## Local modes and supercell size: how they respond to a change

### Model and conventions

A row of silicon atoms with one substitutional boron atom serves as a model of a light dopant in a semiconductor. The chain has spacing $a$, harmonic nearest-neighbour springs $K$ and host mass $M$. The atom at $n=0$ has mass $M'=(1-\varepsilon)M$. Displacements $u_n$ are along the chain and are not mass-weighted. The masses are those of silicon, 28.085 amu, and boron, 10.81 amu, so $\varepsilon=$ 0.615. All results below are those of the chain.

The inverse participation ratio of a mode is

$$P=\frac{\sum_n u_n^4}{\left(\sum_n u_n^2\right)^2}.$$

It equals 1 if one atom moves alone. In a cell of $N$ atoms the Cauchy–Schwarz inequality gives $P\ge 1/N$.

### The bound mode

The host band is $\omega^2(k)=\omega_m^2\sin^2(ka/2)$ with $\omega_m=2\sqrt{K/M}$. Its top lies at $k_0=\pi/a$. A mode above the band has the complex wave number $k_0+i\kappa$, with $\kappa$ fixed by

$$\omega_L^2=\omega^2(k_0+i\kappa)=\omega_m^2\cosh^2(\kappa a/2).$$

Its displacements are $u_n=(-q)^{|n|}$ with $q=e^{-\kappa a}$, so that $\omega_L^2/\omega_m^2=(1+q)^2/(4q)$. The equation of motion of the defect, $M'\omega_L^2=2(1+q)K$, then gives

$$q=\frac{1-\varepsilon}{1+\varepsilon},\qquad \omega_L^2=\frac{\omega_m^2}{1-\varepsilon^2},\qquad 0<\varepsilon<1 .$$

The geometric sums are $\sum u_n^2=(1+q^2)/(1-q^2)$ and $\sum u_n^4=(1+q^4)/(1-q^4)$. Hence

$$P=\frac{(1+q^4)(1-q^2)}{(1+q^2)^3}.$$

Both factors $(1+q^4)/(1+q^2)^2$ and $(1-q^2)/(1+q^2)$ fall as $q$ rises from 0 to 1, so a more extended mode has a smaller $P$.

### The same mode in a periodic cell

Let the cell have $N$ atoms and length $L=Na$, and let all cells move in phase. The tails from both sides add up to

$$u_n\propto(-1)^n\left[e^{-\kappa_N na}+(-1)^N e^{-\kappa_N(N-n)a}\right],\qquad 0\le n\le N .$$

With $\eta=(-1)^N e^{-\kappa_N L}$, the equation of motion at $n=0$ becomes

$$\varepsilon=\tanh\!\left(\frac{\kappa_N a}{2}\right)\frac{1-\eta}{1+\eta}. \tag{1}$$

For $N\to\infty$ this returns $\varepsilon=\tanh(\kappa a/2)$. To first order in $\eta$, $\tanh(\kappa_N a/2)=\varepsilon(1+2\eta)$. Since $\omega^2=\omega_m^2/[1-\tanh^2(\kappa_N a/2)]$, the relative shift is

$$\frac{\omega_N-\omega_L}{\omega_L}=(-1)^N\,\frac{2\varepsilon^2}{1-\varepsilon^2}\,e^{-\kappa L}. \tag{2}$$

The displacements differ from those of the isolated defect by the image tails alone and by the small change of $\kappa$. Therefore $P$ tends to a constant as $N$ grows, and $NP$ grows in proportion to $N$.

### Band modes

A band mode of the cell can be chosen real, as a standing wave $A\cos(k|n|a+\delta)$ on the host atoms. For fixed $ka$ other than $0$, $\pi/2$ and $\pi$, the sums of its second and fourth powers are $NA^2/2$ and $3NA^4/8$, up to terms that stay bounded. Hence $NP\to 3/2$, and $P$ falls as $1/N$.

### The question

The starting point is the boron defect in a cell of $N=8$ atoms. It has $\kappa a=$ 1.43, $P=$ 0.802 and a relative shift of 1.27 × 10⁻⁵. One condition is changed at a time:

1. The cell is enlarged to 12 atoms.
2. The cell is enlarged to 9 atoms.
3. Aluminium replaces boron.
4. The two springs at the boron atom are weakened from $K$ to $\lambda K$, with an assumed $\lambda=$ 0.1.

In which direction do $P$ and the frequency error move, and by how much?

### Change 1: four more atoms

**Reasoning.** The bound mode has a length of its own, $1/\kappa$, which does not depend on the cell. Its $P$ should therefore stay, while $NP$ should rise by the factor $12/8$. The image tail has to cross four more spacings, so the error should fall by the factor $q^4$ and keep its sign.

**Calculation.** The factor is $q^4=$ 0.00323, and the relative shift becomes 4.09 × 10⁻⁸. The product $NP$, formed with the isolated-defect value of $P$, goes from 6.41 to 9.62.

### Change 2: one more atom

**Reasoning.** One more spacing should reduce the size of the error by the factor $q$. The sign needs a separate argument. Neighbours move in opposite directions in this mode. With even $N$ the image tail reaches the defect's neighbour in phase with the motion already there. The springs at the defect are stretched more, and the frequency rises. With odd $N$ the tail arrives in antiphase, the springs are stretched less, and the frequency drops.

**Calculation.** Equation (2) gives −3.02 × 10⁻⁶. The error has changed sign, so the results for 8 and 9 atoms enclose the frequency of the isolated defect.

### Change 3: aluminium for boron

**Reasoning.** Aluminium, at 26.98 amu, is closer in mass to silicon. The mass defect $\varepsilon$ shrinks, $\omega_L$ moves down towards the band, and $\kappa$ falls with it. The mode spreads out, so $P$ must fall. Two tendencies compete in the frequency error: the prefactor in (2) shrinks as $\varepsilon^2$ for small $\varepsilon$, but the exponential grows. Here $\varepsilon=$ 0.0393 and $\kappa a=$ 0.0787, so the decay length is longer than the cell. The exponential then gives little protection, and the error should rise. Its sign stays positive because $N$ is even.

**Calculation.** The isolated defect has $P=$ 0.0395. This is below $1/8$, the smallest value that any mode of an 8-atom cell can have, so this cell cannot represent the mode.

Since $e^{-\kappa L}=$ 0.533 is not small, the shift has to come from (1) itself. For even $N$ that equation reads $\varepsilon=\tanh(\kappa_N a/2)\tanh(\kappa_N L/2)$. Its root is $\kappa_N a=$ 0.148, and the relative shift is 0.00197. The error has grown by a factor of 156.

The cell length that brings the error down to a chosen relative size $\tau$ follows from (2):

$$\frac{L}{a}=\frac{1}{\kappa a}\ln\frac{2\varepsilon^2}{(1-\varepsilon^2)\,\tau}.$$

For $\tau=$ 10⁻⁶ this is 9.8 for boron and 102.1 for aluminium. The next larger whole number of atoms satisfies the demand.

### Change 4: weak springs at the defect

**Reasoning.** A softly held atom vibrates slowly. If its frequency falls inside the band, the atom can radiate into the chain, and the bound mode turns into a resonance. Each mode of the cell then carries a standing wave through the whole cell, so $P$ must finally fall as $1/N$. A larger cell brings no exponential convergence here. It has to supply enough levels to resolve the width.

**Calculation.** With both neighbours held fixed, the boron atom would have

$$\omega_0^2=\frac{2\lambda K}{M'}=\frac{\lambda}{2(1-\varepsilon)}\,\omega_m^2,$$

which gives $\omega_0/\omega_m=$ 0.360, inside the band. Take the time factor $e^{-i\omega t}$ and outgoing waves $u_n=u_1e^{ik(n-1)a}$ for $n\ge1$, with the mirror image on the left. The equation of atom 1 gives $u_1=\lambda u_0/(\lambda-1+e^{-ika})$, and that of the defect becomes

$$\omega^2=\omega_0^2\,\frac{e^{-ika}-1}{e^{-ika}-1+\lambda}. \tag{3}$$

*No bound mode remains.* Above the band, $e^{ika}=-q$ turns (3) into

$$(1-\varepsilon)\frac{(1+q)^2}{q}=\frac{2\lambda(1+q)}{1+q-\lambda q}.$$

For $0<q<1$ the left side exceeds $4(1-\varepsilon)=$ 1.54, while the right side is below $4\lambda/(2-\lambda)=$ 0.211. There is no solution.

*Width.* Expand the fraction in (3) to first order in $\lambda$ and evaluate it at the wave number $k_r$ for which $\omega(k_r)=\omega_0$:

$$\omega^2\simeq\omega_0^2\left[1+\frac{\lambda}{2}-\frac{i\lambda}{2}\cot\frac{k_ra}{2}\right].$$

Writing $\omega=\omega_r-i\Gamma/2$ gives, to leading order,

$$\Gamma=\frac{\lambda}{2}\,\omega_0\cot\frac{k_ra}{2}=\frac{\lambda}{2}\sqrt{\omega_m^2-\omega_0^2}.$$

*Level spacing.* The defect moves in modes that are symmetric about it. In the unperturbed cell these are $2\pi/L$ apart in $k$, so their frequency spacing for large $N$ is

$$\Delta\omega=\frac{2\pi}{L}\frac{d\omega}{dk}=\frac{\pi}{N}\sqrt{\omega_m^2-\omega_0^2}.$$

The condition $\Delta\omega<\Gamma$ becomes

$$N>\frac{2\pi}{\lambda},$$

which is 62.8 for the assumed springs. Extrapolated to 8 atoms, the spacing would be 7.85 times the width, so the starting cell cannot resolve the resonance.

*Participation.* At $\omega=\omega_0$ the defect equation requires $u_1=0$, and the equation of atom 1 then gives $u_2=-\lambda u_0$. With host amplitude $A$ this means $|u_0|=A\sin(k_ra)/\lambda$. The ratio $\rho=u_0^2/A^2=$ 45.2 does not depend on $N$. For a cell with a mode at this frequency, and without the bounded terms of the host sums,

$$NP=\frac{3/8+\rho^2/N}{(1/2+\rho/N)^2}\;\longrightarrow\;\frac32 .$$

The limit requires $N\gg 8\rho^2/3=$ 5450, a far stricter condition than resolving the width. At $N=$ 10⁵ the expression gives $NP=$ 1.58, whereas the original bound mode would have 8.02 × 10⁴. The growth of $NP$ with $N$ thus separates the two kinds of mode, provided that the cells compared are large enough.

The bound mode of boron with unchanged springs is compared with the mode at $\omega_0$ for weak springs, $\lambda=$ 0.1, by plotting $NP$ against $N$, with the isolated-defect value of $P$ for the bound mode and the expression above for the other. In small cells $NP$ rises with $N$ for both modes, so growth alone does not yet tell them apart. The curve for the weak springs turns over near $N=$ 94 and then falls towards $3/2$, while that of the bound mode keeps rising.

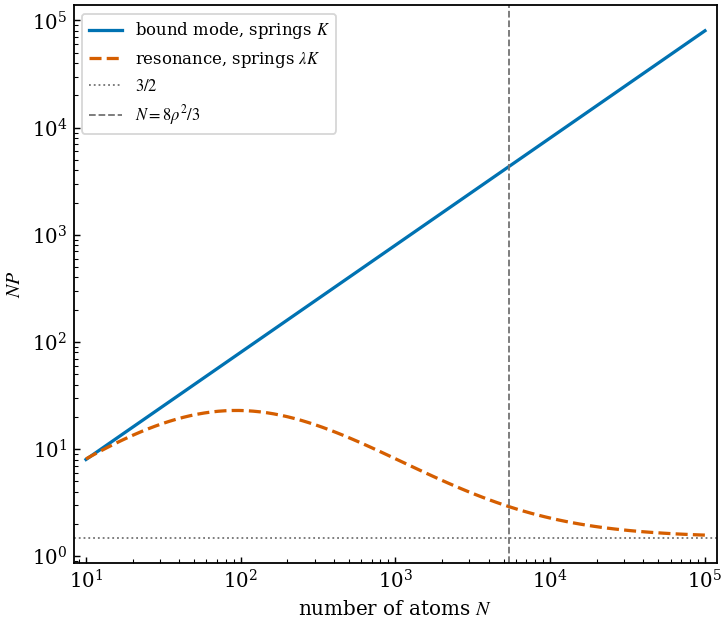

### Summary of the responses

| Condition | $P$ for large $N$ | Relative frequency shift in the stated cell |
|---|---|---|
| boron, $N=8$ | 0.802 | 1.27 × 10⁻⁵ |
| boron, $N=12$ | 0.802 | 4.09 × 10⁻⁸ |
| boron, $N=9$ | 0.802 | −3.02 × 10⁻⁶ |
| aluminium, $N=8$ | 0.0395 | 0.00197 |
| boron, weak springs | $3/(2N)$ | no bound mode; $N>2\pi/\lambda$ needed |